# The false 1/R attraction in ZORA and its cure by a model potential

## Conventions

We use Hartree atomic units, with $c$ = 137.036. Nuclei are clamped and levels exclude the rest energy. "Potential" means the potential energy of an electron, so a nucleus of charge $Z$ contributes $-Z/r$. The momentum is $\mathbf p=-i\nabla$, and the Pauli matrices $\boldsymbol\sigma$ obey $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$.

The Hamiltonian of the zeroth-order regular approximation (ZORA) acts on two-component spinors:

$$h=V+\boldsymbol\sigma\cdot\mathbf p\,K\,\boldsymbol\sigma\cdot\mathbf p,\qquad K=\frac{c^2}{2c^2-U}.\tag{1}$$

Here $V$ is the potential in which the electron moves, and $U<2c^2$ is the potential placed in the denominator. Keeping the two apart covers three choices: $U=V$, a $U$ built from the bare nuclei, and a model potential. We also define

$$X_0=\frac{c}{2c^2-U}\,\boldsymbol\sigma\cdot\mathbf p,\qquad X_0^\dagger X_0=\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{(2c^2-U)^2}\,\boldsymbol\sigma\cdot\mathbf p.\tag{2}$$

The electrons are independent and occupy orthonormal bound eigenspinors $\varphi_i$ of $h$, with levels $\varepsilon_i$. Atom A sits at the origin and nucleus B at $\mathbf R$, a distance $R$ away. Both $V$ and $U$ are prescribed functions of position and of $R$. The total energy is $E=\sum_i\varepsilon_i+C(R)$, where $C$ contains the nuclear repulsion and does not depend on $U$. The isolated atom A has closed shells, and its orbitals define the positive number

$$q_A=\sum_{i\in A}\langle\varphi_i|X_0^\dagger X_0|\varphi_i\rangle.\tag{3}$$

**Gauge invariance** means here that adding a constant $\Delta$ to $V$ shifts every level by $\Delta$ and leaves the orbitals unchanged. A constant potential exerts no force, so we call any further shift false.

## The result

**False energy.** If $U$ contains the tail $-Z_B/|\mathbf r-\mathbf R|$ of a distant centre B, then to first order in that tail atom A gains

$$\delta E_A=-\frac{Z_B}{R}\,q_A\approx-\frac{Z_B\,T_A}{2c^2R}.\tag{4}$$

The second form is the leading order in $1/c^2$, with $T_A$ the nonrelativistic kinetic energy of A's electrons. $Z_B$ is the charge that B shows in the denominator: the nuclear charge for a bare nucleus, the net charge for a screened ion.

**Cure.** Give each atom $N$ a fixed spherical density $\rho_N\ge0$ that integrates to its nuclear charge $Z_N$ and moves rigidly with the nucleus. Set $U=V_{\rm mod}$, where

$$V_{\rm mod}=\sum_N v_N(|\mathbf r-\mathbf R_N|),\qquad v_N(r)=-\frac{Z_N}{r}+\int\frac{\rho_N(s)}{|\mathbf r-\mathbf s|}\,d^3s.\tag{5}$$

This choice makes the levels gauge invariant, and it removes the $1/R$ term when A's orbitals lie outside a ball about B that contains $\rho_B$.

**Gradient.** Because $V_{\rm mod}$ moves with the nuclei, the gradient is $dE/dR=dC/dR+\sum_i\langle\varphi_i|\partial_RV|\varphi_i\rangle+G$, with the added term

$$G=\sum_i\Big\langle\varphi_i\Big|\,\boldsymbol\sigma\cdot\mathbf p\,\frac{c^2}{(2c^2-V_{\rm mod})^2}\,\frac{\partial V_{\rm mod}}{\partial R}\,\boldsymbol\sigma\cdot\mathbf p\,\Big|\varphi_i\Big\rangle.\tag{6}$$

## Route 1: perturbation theory on the two-component operator

### Expanding the denominator

Let the potentials change by $\delta V$ and $\delta U$. Putting the fractions over a common denominator gives

$$\frac{c^2}{2c^2-U-\delta U}-\frac{c^2}{2c^2-U}=\frac{c^2\,\delta U}{(2c^2-U)^2}\left[1+\frac{\delta U}{2c^2-U-\delta U}\right].\tag{7}$$

For $U\le0$ and $\delta U\le0$, the second term in the bracket is at most $|\delta U|/2c^2$ in magnitude. We keep the first term, so by (2) the Hamiltonian changes by $\delta h=\delta V+X_0^\dagger\,\delta U\,X_0$.

Within a degenerate level, the first-order shifts are the eigenvalues of $\delta h$ in that level. Their sum is a trace, which has the same value in any orthonormal basis of the level. For fully occupied levels, therefore,

$$\sum_i\delta\varepsilon_i=\sum_i\langle\varphi_i|\delta V|\varphi_i\rangle+\sum_i\langle\varphi_i|X_0^\dagger\,\delta U\,X_0|\varphi_i\rangle.\tag{8}$$

Take $U=V$ and add a constant, so that $\delta V=\delta U=\Delta$. The first sum gives $\Delta$ for each electron, which is the whole shift that gauge invariance allows. The second sum gives atom A a further $q_A\Delta$, which is false.

### The tail of a distant nucleus

Now put $\delta U=-Z_B/|\mathbf r-\mathbf R|$. The second sum in (8) is $\int w\,\delta U\,d^3r$, with the weight $w=\sum_{i\in A}|X_0\varphi_i|^2$. This weight integrates to $q_A$ and is spherical, because the shells are closed.

We take A's orbitals to be confined within a radius smaller than $R$. There the multipole expansion converges:

$$\delta U=-Z_B\sum_{l=0}^\infty\frac{r^l}{R^{l+1}}\,P_l(\cos\theta),$$

where $\theta$ is the angle between $\mathbf r$ and $\mathbf R$. The Legendre polynomials with $l\ge1$ average to zero over a sphere. The term $l=0$ is the constant $-Z_B/R$, and it produces the false shift $-Z_Bq_A/R$.

To leading order in $1/c^2$, the factor $c^2/(2c^2-U)^2$ in (2) is $1/4c^2$ and the orbitals are the nonrelativistic ones. Hence

$$q_A\approx\frac{1}{4c^2}\sum_{i\in A}\langle p^2\rangle_i=\frac{T_A}{2c^2},$$

which completes (4). If B is also a closed-shell atom, exchanging the labels gives the pair energy $-(Z_Bq_A+Z_Aq_B)/R$. For bare nuclei it is attractive, since both $q$ and both $Z$ are then positive. The electrons of a neutral B cancel the tail in $V$, but they leave it standing in a denominator built from bare nuclei.

### The model potential

By the shell theorem, a shell of $\rho_N$ with radius $s$ acts as a point charge at $r>s$ and gives a constant potential at $r<s$. Writing $Z_N=4\pi\int_0^\infty\rho_Ns^2\,ds$ in (5) makes the inner shells cancel their share of the nuclear charge, leaving

$$v_N(r)=-4\pi\int_r^\infty\rho_N(s)\,s\left(\frac sr-1\right)ds.\tag{9}$$

Thus $v_N\le0$, and the denominator stays positive. Also, $|v_N(r)|$ is at most the model charge outside $r$ divided by $r$, so $v_N$ vanishes beyond the outer radius of the model density.

The neighbour now contributes $\delta U=v_B$. If A's orbitals lie outside a ball about B that contains $\rho_B$, the product $w\,v_B$ is zero everywhere and the false energy vanishes. Otherwise the first-order remainder is $\int w\,v_B\,d^3r$.

Since $V_{\rm mod}$ depends on the nuclear positions and the fixed densities alone, adding $\Delta$ to $V$ leaves $K$ unchanged. Then $h$ becomes $h+\Delta$, with the same eigenspinors and the levels $\varepsilon_i+\Delta$. Gauge invariance therefore holds exactly, for a constant of any size.

Finally, displace B by $dR$ and apply (8) to the orbitals of the whole molecule, with $\delta V=\partial_RV\,dR$ and $\delta U=\partial_RV_{\rm mod}\,dR$. The term dropped from (7) is of order $dR^2$ and does not enter the derivative. Dividing by $dR$ and writing out $X_0$ turns the second sum into (6).

## Route 2: a Green identity and electrostatics

### Two coupled equations

This route keeps the small component $\chi$ as a field of its own, beside the large component $\varphi$. Consider

$$V\varphi+c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=\varepsilon\varphi,\qquad c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi+(U-2c^2)\chi=\eta\,\varepsilon\chi.\tag{10}$$

With $\eta=1$ and $U=V$, this is the Dirac equation. With $\eta=0$, the second equation gives $\chi=X_0\varphi$ and the first becomes $h\varphi=\varepsilon\varphi$, so this is ZORA.

Let $(\tilde\varphi,\tilde\chi,\tilde\varepsilon)$ solve (10) with the potentials $V+\delta V$ and $U+\delta U$, where the changes need not be small. Multiply its two equations from the left by $\varphi^\dagger$ and $\chi^\dagger$, and add them. Multiply the adjoints of the original equations from the right by $\tilde\varphi$ and $\tilde\chi$, and subtract both.

The derivative terms pair up through the identity $a^\dagger\boldsymbol\sigma\cdot\mathbf p\,b-(\boldsymbol\sigma\cdot\mathbf p\,a)^\dagger b=-i\nabla\cdot(a^\dagger\boldsymbol\sigma b)$, valid for differentiable spinors $a$ and $b$. The outcome is

$$(\tilde\varepsilon-\varepsilon)(\varphi^\dagger\tilde\varphi+\eta\,\chi^\dagger\tilde\chi)=\delta V\,\varphi^\dagger\tilde\varphi+\delta U\,\chi^\dagger\tilde\chi-ic\,\nabla\cdot(\varphi^\dagger\boldsymbol\sigma\tilde\chi+\chi^\dagger\boldsymbol\sigma\tilde\varphi).$$

We require the flux of the last bracket to vanish at infinity and on small spheres around the nuclei. Integration over space then gives

$$(\tilde\varepsilon-\varepsilon)\big(\langle\varphi|\tilde\varphi\rangle+\eta\langle\chi|\tilde\chi\rangle\big)=\langle\varphi|\delta V|\tilde\varphi\rangle+\langle\chi|\delta U|\tilde\chi\rangle.\tag{11}$$

### An uncounted charge

Put $\delta V=\delta U=\Delta$. For the Dirac equation, the same sum of overlaps stands on both sides of (11), so $\tilde\varepsilon-\varepsilon=\Delta$ when that sum is nonzero. For ZORA the small component is missing on the left, and

$$\tilde\varepsilon-\varepsilon=\Delta+\Delta\,\frac{\langle\chi|\tilde\chi\rangle}{\langle\varphi|\tilde\varphi\rangle}.\tag{12}$$

The potential acts on both components, while the ZORA normalisation $\langle\varphi|\varphi\rangle=1$ counts the large one alone. Toward the potential in the denominator, atom A therefore behaves as if it held an extra electron cloud

$$\rho_S=\sum_{i\in A}\chi_i^\dagger\chi_i,\qquad\int\rho_S\,d^3r=q_A.$$

The second equality follows from $\chi_i=X_0\varphi_i$ and (3).

For a weak change, the solutions with a tilde tend to those without, and the $\delta U$ terms of (11) add up to $\int\rho_S\,\delta U\,d^3r$. Introduce the Coulomb field of the extra cloud,

$$\Phi(\mathbf x)=\int\frac{\rho_S(\mathbf r)}{|\mathbf r-\mathbf x|}\,d^3r.$$

For a bare tail the energy is $-Z_B\Phi(\mathbf R)$, that of a point charge $Z_B$ in this field. Outside the spherical cloud, Gauss's law gives $\Phi(\mathbf R)=q_A/R$, so $\delta E_A=-Z_Bq_A/R$.

To leading order in $1/c$, the second of equations (10) reads $\chi=\boldsymbol\sigma\cdot\mathbf p\,\varphi/2c$. Each electron then adds $\langle p^2\rangle/4c^2$ to the cloud, and the total is $T_A/2c^2$. This gives both forms of (4).

### A neutral source

With the model potential, the source of $\delta U$ is nucleus B together with its density $\rho_B$. Exchanging the order of integration gives

$$\int\rho_S\,v_B\,d^3r=-Z_B\Phi(\mathbf R)+\int\rho_B(s)\,\Phi(\mathbf R+\mathbf s)\,d^3s.$$

If a ball about B contains $\rho_B$ and none of $\rho_S$, then $\Phi$ is harmonic in that ball. By the mean-value theorem, its average over each sphere about B equals $\Phi(\mathbf R)$. The last integral is then $Z_B\Phi(\mathbf R)$, and the two terms cancel. The extra cloud is still present, but it has no energy of interaction with a neutral spherical source confined to that ball.

Gauge invariance can be read from (10) with $\eta=0$. The replacements $V\to V+\Delta$ and $\varepsilon\to\varepsilon+\Delta$ cancel in the first equation. With $U=V_{\rm mod}$, the second equation contains neither $V$ nor $\varepsilon$. The same pair $(\varphi,\chi)$ thus solves the shifted problem for every $\Delta$.

For the gradient, let the two solutions in (11) belong to the distances $R$ and $R+dR$. Dividing by $dR$ and taking the limit gives

$$\frac{d\varepsilon}{dR}=\langle\varphi|\partial_RV|\varphi\rangle+\langle\chi|\partial_RV_{\rm mod}|\chi\rangle.$$

Inserting $\chi=X_0\varphi$ and summing over the occupied orbitals turns the last term into (6).

## What each route assumes

**Both routes** take prescribed potentials, so no self-consistent response of $V$ enters. Both use eigenfunctions of the operator itself, so (6) contains no terms from a moving basis set. For (4) and for its cancellation, both take a closed-shell atom whose orbitals lie outside a ball about B that contains the source, and both work to first order in $\delta U$. The gauge invariance and the gradient (6) need neither spherical orbitals nor a large $R$.

**Route 1** assumes:

- a convergent perturbation series, with $|\delta U|\ll2c^2$ over A's orbitals;
- fully occupied levels, separated by a gap from the empty ones;
- orbitals confined to $r<R$, for the multipole expansion.

It makes no use of the Dirac equation, and it identifies the extra energy as false through the requirement of gauge invariance.

**Route 2** assumes:

- vanishing flux at infinity and at the nuclei;
- solutions that vary continuously with the potentials and have nonzero overlap, with degenerate orbitals chosen along those continuous branches;
- a $\delta U$ that is the Coulomb potential of a charge distribution, for Gauss's law and the mean-value theorem.

Its identity (11) holds for finite changes, and the first-order restriction enters when the two solutions are set equal. It identifies the extra energy as false by comparison with the Dirac equation.

## Worked model: the length of a tungsten–tungsten bond

### A solvable shell

Take a 1s electron with $V=-Z/r$ and $U=-Z/r+\Delta$, where $Z<c$ and $\Delta<2c^2$. Write $\varphi=g(r)\,\xi$ and $\chi=-if(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\xi$, with a constant spinor $\xi$. For $\eta=0$, equations (10) become

$$-\frac Zr\,g-c\left(f'+\frac{2f}{r}\right)=\varepsilon g,\qquad f=\frac{c\,g'}{2c^2-\Delta+Z/r}.$$

Try $g\propto r^{\gamma-1}e^{-\lambda r}$, with $\gamma=\sqrt{1-Z^2/c^2}$ and $\lambda=(1-\gamma)(2c^2-\Delta)/Z$. The second equation gives $f=-bg$, with $b=c(1-\gamma)/Z$. In the first, the $1/r$ terms cancel because $cb(1+\gamma)=Z$, and what remains is $\varepsilon=-cb\lambda$, or

$$\varepsilon=-2c^2b^2+b^2\Delta,\qquad b^2=\langle X_0^\dagger X_0\rangle=\frac{1-\gamma}{1+\gamma}.\tag{13}$$

The false shift is $b^2\Delta$, as (8) and (12) require, and for this orbital it is linear in $\Delta$ to all orders. The nonrelativistic kinetic energy is $Z^2/2$, so the second form of (4) replaces $b^2$ by $Z^2/4c^2$. The ratio of $b^2$ to this estimate is $4/(1+\gamma)^2$.

For tungsten, $Z$ = 74, we find $b^2$ = 0.0860, against the estimate 0.0729. The decay length $1/\lambda$ at $\Delta=0$ is 0.658 pm.

### The bond

As a model of one bond in a contact metal, take two such atoms and count the extra cloud of their filled 1s shells alone, so that $q=2b^2$ = 0.172 for each. Each atom's own potential stays Coulombic over its shell. The neighbour's term in the denominator is taken as uniform over the shell, with the value $u(R)$.

All other contributions are represented by a Morse curve with the assumed depth $D$ = 4 eV, the assumed range parameter $a$ = 2 Å⁻¹ and the assumed minimum $R_0$ = 2.5 Å. By (13),

$$E(R)=D\left[1-e^{-a(R-R_0)}\right]^2+2q\,u(R).\tag{14}$$

A bare nucleus gives $u=-Z/R$, and one uncancelled unit of charge gives $u=-1/R$. For the neutral atom we use $\rho(s)=Z\kappa^2e^{-\kappa s}/4\pi s$, with an assumed $\kappa$ = 4 Å⁻¹. Equation (9) then gives

$$u=-\frac{Z\,e^{-\kappa R}}{R},\qquad u'=\frac{Z\,e^{-\kappa R}}{R}\left(\kappa+\frac1R\right).$$

For A's shell, the gradient term (6) is $q\,u'(R)$, and B's shell contributes the same amount to $dE/dR$ by symmetry. The bond length $R_e$ is the local minimum of (14) nearest $R_0$. It solves

$$2Da\,y(1-y)+2q\,u'(R)=0,\qquad y=e^{-a(R-R_0)}.$$

All entries in the table belong to the model.

| Neighbour in the denominator | $2qu(R_0)$ (eV) | $2qu'(R_0)$ (eV/Å) | $R_e$ (Å) | $R_e-R_0$ (pm) |
|---|---|---|---|---|
| Bare nucleus | −147 | 58.6 | 1.950 | −55.0 |
| Unit net charge | −1.98 | 0.792 | 2.476 | −2.35 |
| Neutral model atom | −0.00665 | 0.0293 | 2.499 | −0.0916 |

For the bare nucleus, the expansion parameter $|u|/2c^2$ at $R_0$ is 4.17 × 10⁻⁴, yet the false energy is 36.6 times the well depth. By (13), that parameter multiplies the binding energy of the 1s electrons, 8.79 × 10⁴ eV each. The neutral model potential multiplies the false energy at $R_0$ by $e^{-\kappa R_0}$ = 4.54 × 10⁻⁵, and it reduces the contraction of the bond from 55.0 pm to 0.0916 pm.

Making the neighbour neutral in the denominator changes how the false term $2q\,u(R)$ in (14) decays, as the plot of its magnitude against $R$ shows for $Z$ = 74, $q$ = 0.172 and $\kappa$ = 4 Å⁻¹. For the bare nucleus and the unit net charge it falls only as $1/R$, staying far above the well depth $D$ in the first case and comparable to it in the second. For the neutral model atom it falls exponentially and is down to 0.00665 eV at $R_0$.

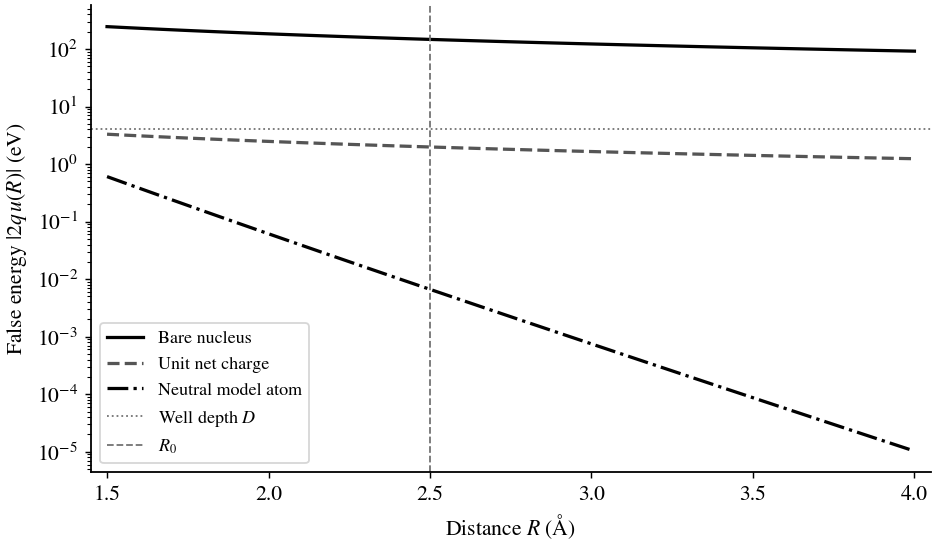

